An alkali atom with nuclear spin 3/2 sits in a magnetic trap close to a metal surface, in the state $|F=2,m=2\rangle$. Thermal currents in the metal make a fluctuating field that flips its spin, on average after a time $\tau$. The flip takes it to $m=1$, where we assume that the trap still holds it at nearly the same height. From there it flips back up at the rate $1/\tau$ or down to $m=0$ at the rate $3/(2\tau)$, and at $m=0$ it is lost at once. Rate equations for this ladder give the chance per unit time that the atom, if still trapped, is lost next.

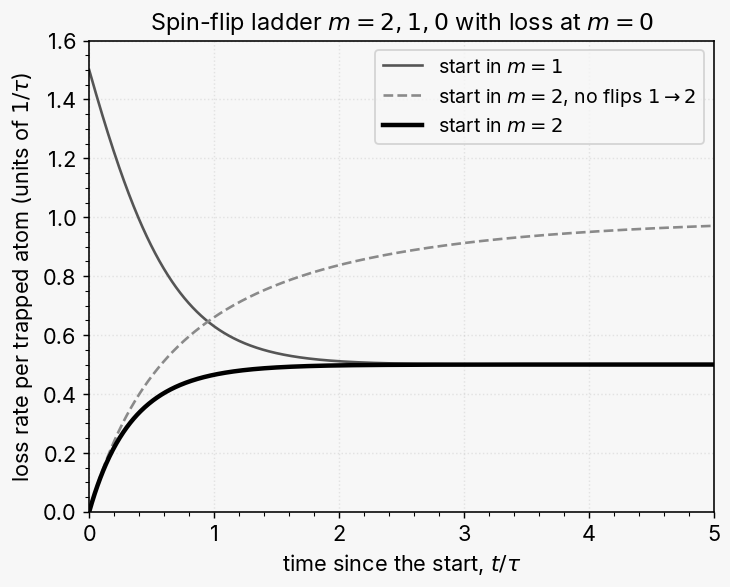

Follow the atom along the thick black curve. At the start it cannot be lost, because it has a rung to descend first. The curve therefore leaves zero with a finite slope, and the dashed curve, for an imagined atom that can never flip back up, leaves with it. The two part only once there is an appreciable chance of finding the atom in $m=1$, where a return flip can matter.

Let $q$ be the probability that the atom is in $m=1$, *given that it is still trapped*. Only that state leads to loss, so the height of each curve, in units of $1/\tau$, is $\tfrac32 q$. Now read the height at which the black curve levels off and divide it by $\tfrac32$. The surviving atom is in $m=1$ with probability one third, although flips between $m=2$ and $m=1$ are equally fast in both directions. The missing weight is explained by the equation for $q$:

$$
\tau\frac{dq}{dt}=(1-q)-q-\tfrac32\,q(1-q).
$$

The first two terms are the flips down from $m=2$ and back up. Alone, they would lead to $q=\tfrac12$. The third comes from the condition of survival: loss strikes only atoms in $m=1$, so the news that ours is still there makes $m=2$ more likely. At $q=\tfrac13$ the net flow down the ladder, $1-2q=\tfrac13$, equals the selection term, $\tfrac32\cdot\tfrac13\cdot\tfrac23=\tfrac13$. The distribution over the two states then stays fixed while the probability of being trapped at all keeps shrinking. Such a distribution is called *quasi-stationary*.

The thin solid curve shows what the atom forgets. Started in $m=1$, it is exposed to loss immediately, yet its curve falls to the same plateau. Once the two solid curves have merged, the atom's prospects no longer reveal where it began. The reciprocal of the plateau height gives its mean remaining stay, $2\tau$, however long it has already been trapped. A fresh atom in $m=2$ can expect slightly more, $\tfrac73\tau$, because it still has the protected first rung ahead of it.

Return flips affect both the level of the plateau and the time needed to reach it. Without them the second term in the equation disappears, and the right-hand side factors into $(1-q)(1-\tfrac32q)$. The atom now tends to $q=\tfrac23$, which doubles the final loss rate. Linearizing about the two fixed points gives relaxation times of $0.4\tau$ with return flips and $2\tau$ without. Compare the black and dashed curves at the right edge of the figure: one has long been flat, the other is still climbing.

This matters when a lifetime is extracted from data. If spin flips within $F=2$ are the only loss, an exponential fitted to the late decay of the trapped population yields the time constant $2\tau$, whichever of the two states was prepared. The first-flip time $\tau$, the quantity directly tied to the magnetic noise, is half of the fitted value. That factor belongs to this ladder: if the trap cannot hold $m=1$, the first flip is already the loss, and the fit returns $\tau$ itself.